# How many energies should an extrapolation use?

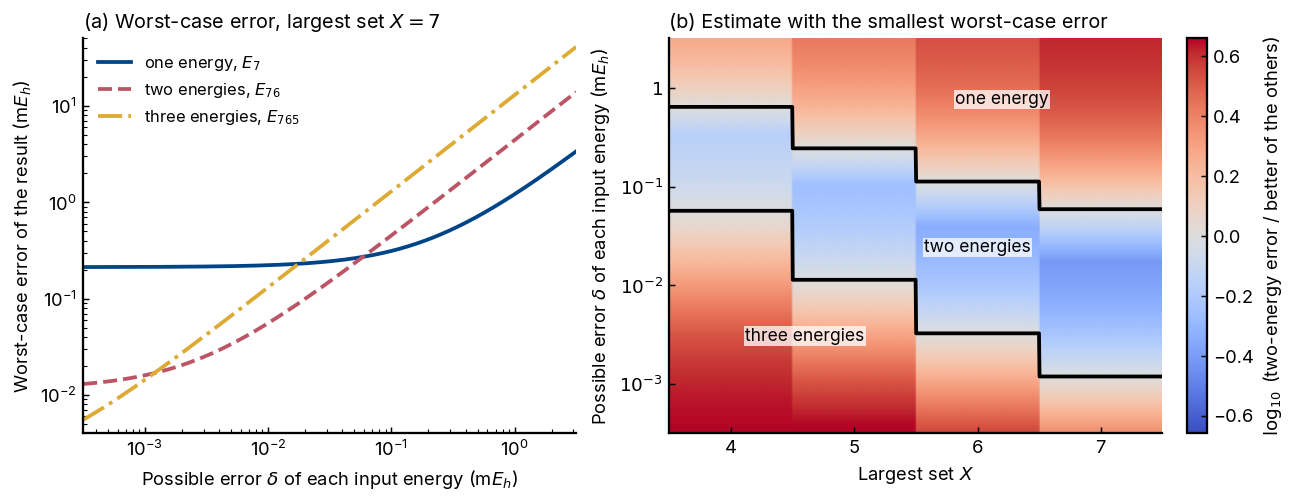

For a two-electron model atom with central charge 2.5, $E_X$ is the configuration-interaction energy with natural-orbital shells up to $X$. It can be used alone, combined with $E_{X-1}$ to cancel the $X^{-3}$ error, or combined with $E_{X-2}$ as well to cancel $X^{-4}$. Each cancellation lowers the truncation error but amplifies the possible input error $\delta$.

## Where each choice wins

In panel (a), flat stretches show truncation error and the parallel rises on the right show amplified $\delta$. The two-energy formula can multiply $\delta$ by 4.4, the single energy only by 1. Divide the height of the blue plateau by the difference, 3.4: the result is close to the $\delta$ at which blue and dashed cross. To the right of that crossing, the unextrapolated energy has the best guarantee.

The same crossing is the upper step at $X=7$ in panel (b). Its descent has a simple origin: the error to be removed shrinks roughly as $X^{-3}$, while the extra amplification grows roughly as $X$. The threshold should therefore fall as $X^{-4}$, or $(7/4)^4\approx9$-fold from $X=4$ to 7; the drawn drop is about elevenfold. The lower boundary falls faster still, widening the two-energy band. Larger sets thus demand more tightly converged energies before each further cancellation pays.